**Decay of excess carriers by linear and bimolecular recombination in electron-irradiated SiC**

**Problem**

A short pulse creates electron–hole pairs uniformly in a model drift layer of electron-irradiated SiC. The layer has no free carriers before the pulse, and the charge held by its defects stays fixed during the decay. Electrons and holes therefore have the same density n(t). Transport and surface recombination are left out. The defects remove pairs at the rate A n, and direct encounters of electrons with holes remove them at the rate B n², with constant A > 0 and B > 0:

dn/dt = −A n − B n², n(0) = N₀.

Data:

- initial pair density N₀ = 2 × 10¹⁷ cm⁻³ (given)
- linear coefficient A = 10⁷ s⁻¹ (assumed)
- bimolecular coefficient B = 2 × 10⁻¹² cm³ s⁻¹ (assumed)
- observation time t₁ = 200 ns (given)
- tolerance for the exponential tail δ = 0.1 % (given)

Find:

(a) whether the linear term dominates at all densities of the decay, in the sense that B n/A stays below 1/20;
(b) the density at t₁, and the error made there if B is set to zero;
(c) the apparent initial density of the late exponential tail, and the time after which n exceeds this tail by less than the fraction δ;
(d) the fraction of all pairs that is lost through the bimolecular term.

The numerical answers belong to the model with these coefficients.

**Solution: formulas**

Let β = B N₀/A, which is dimensionless. For t ≥ 0 the density is

(1) n(t) = A N₀ e^(−At) / [A + B N₀ (1 − e^(−At))].

Its late tail is N_app e^(−At), with the apparent initial density

(2) N_app = N₀/(1 + β).

The relative excess of the density over this tail is, at every time,

(3) n(t)/(N_app e^(−At)) − 1 = B n(t)/A.

For 0 < δ < β, the excess falls to δ at the time

(4) t_δ = (1/A) ln{β(1 + δ)/[δ(1 + β)]}.

The fraction of pairs lost through the bimolecular term during the whole decay is

(5) F = 1 − ln(1 + β)/β.

**Proof**

*Decay law.* While n > 0, put u = 1/n. Then

du/dt = −(1/n²) dn/dt = A/n + B = A u + B.

Since B/A is constant, this reads d(u + B/A)/dt = A (u + B/A). With u(0) = 1/N₀,

u(t) = (1/N₀ + B/A) e^(At) − B/A = [(A + B N₀) e^(At) − B N₀]/(A N₀).

The reciprocal, with numerator and denominator multiplied by e^(−At), is (1). Its denominator is at least A for t ≥ 0, so n stays positive and the substitution holds throughout the decay.

*Tail.* Multiply (1) by e^(At) and let t → ∞. The term e^(−At) in the denominator vanishes, and the limit is A N₀/(A + B N₀) = N₀/(1 + β), which is (2).

*Excess.* The solution for u gives

1/n + B/A = (1/N₀ + B/A) e^(At) = e^(At)/N_app.

Multiplication by n gives 1 + B n/A = n e^(At)/N_app, which is (3).

*Time to reach the tail.* By (3), the excess equals δ when n = δA/B. Insert this density into n/(1 + B n/A) = N_app e^(−At):

δA/[B(1 + δ)] = N₀ e^(−At)/(1 + β).

Solving for t gives (4). Because dn/dt < 0, the excess B n/A keeps falling after t_δ.

*Shares of the two terms.* The rate equation gives n dt = −dn/(A + B n). As t runs from 0 to ∞, n runs from N₀ to 0, so

∫ n dt = ∫₀^N₀ dn/(A + B n) = (1/B) ln(1 + β).

The linear term removes A ∫ n dt pairs per volume, which is the fraction ln(1 + β)/β of N₀. All pairs are eventually lost, so the remainder is (5).

**Solution: numbers**

**(a) Dominance of the linear term.** The density falls from N₀, so B n/A is largest at t = 0, where it equals

β = (2 × 10⁻¹² cm³ s⁻¹)(2 × 10¹⁷ cm⁻³)/(10⁷ s⁻¹) = 0.0400.

This is below 1/20. The linear term therefore dominates at all densities of the decay, in the stated sense.

**(b) Density at t₁.** The exponent is

A t₁ = (10⁷ s⁻¹)(200 ns) = 2,

so e^(−At₁) = 0.135. Division of numerator and denominator in (1) by A gives

n(t₁) = (2 × 10¹⁷ cm⁻³)(0.135)/[1 + 0.0400 × (1 − 0.135)] = 2.616 × 10¹⁶ cm⁻³.

With B set to zero, the density would be N₀ e^(−At₁) = 2.707 × 10¹⁶ cm⁻³. This is too high by the fraction β(1 − e^(−At₁)) = 3.46 %.

The two loss rates at t₁ are

A n = 2.62 × 10²³ cm⁻³ s⁻¹,
B n² = 1.37 × 10²¹ cm⁻³ s⁻¹.

Their ratio B n/A is 0.523 %. By (3), this is also the relative excess of n(t₁) over the tail.

**(c) Exponential tail.** From (2),

N_app = (2 × 10¹⁷ cm⁻³)/1.04 = 1.923 × 10¹⁷ cm⁻³.

The backward extrapolation of the tail to t = 0 thus lies below N₀ by the fraction β/(1 + β) = 3.85 %.

The excess reaches δ = 0.1 % at the density

δA/B = 5.00 × 10¹⁵ cm⁻³,

and (4) gives the corresponding time

t_δ = ln(38.5)/(10⁷ s⁻¹) = 365 ns.

After this time n exceeds N_app e^(−At) by less than 0.1 %.

How quickly does the decay pass from the exponential with B = 0 to its late tail? The plot shows n e^(At)/N₀, which turns both exponentials into horizontal lines, for N₀ = 2 × 10¹⁷ cm⁻³, A = 10⁷ s⁻¹ and B = 2 × 10⁻¹² cm³ s⁻¹. The full solution leaves the upper line most steeply at the start and has almost merged with the lower one at t_δ = 365 ns.

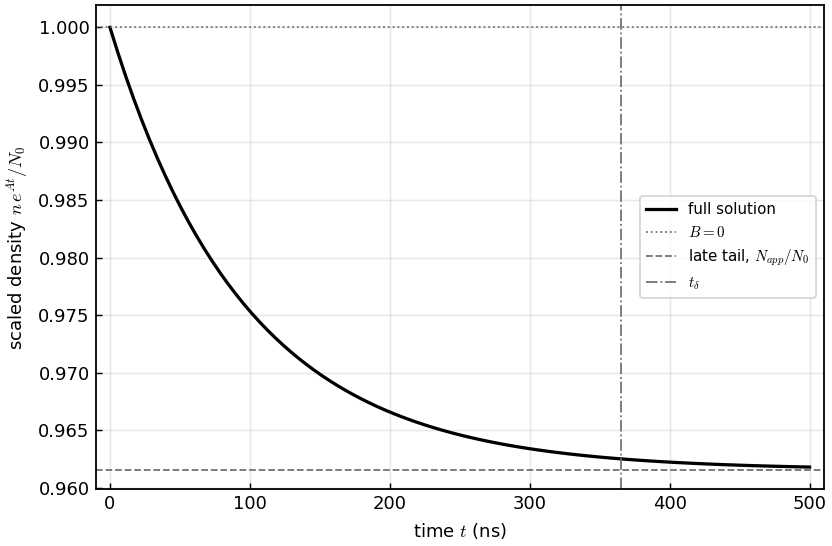

**(d) Bimolecular share.** From (5),

F = 1 − ln(1.04)/0.0400 = 1.95 %.

This corresponds to F N₀ = 3.90 × 10¹⁵ cm⁻³ pairs lost through the bimolecular term. The linear term removes the other 1.96 × 10¹⁷ cm⁻³.

**Answers**

- (a) The linear term dominates throughout: B n/A ≤ 0.0400.
- (b) n(t₁) = 2.616 × 10¹⁶ cm⁻³; setting B to zero overestimates it by 3.46 %.
- (c) N_app = 1.923 × 10¹⁷ cm⁻³ and t_δ = 365 ns.
- (d) F = 1.95 %.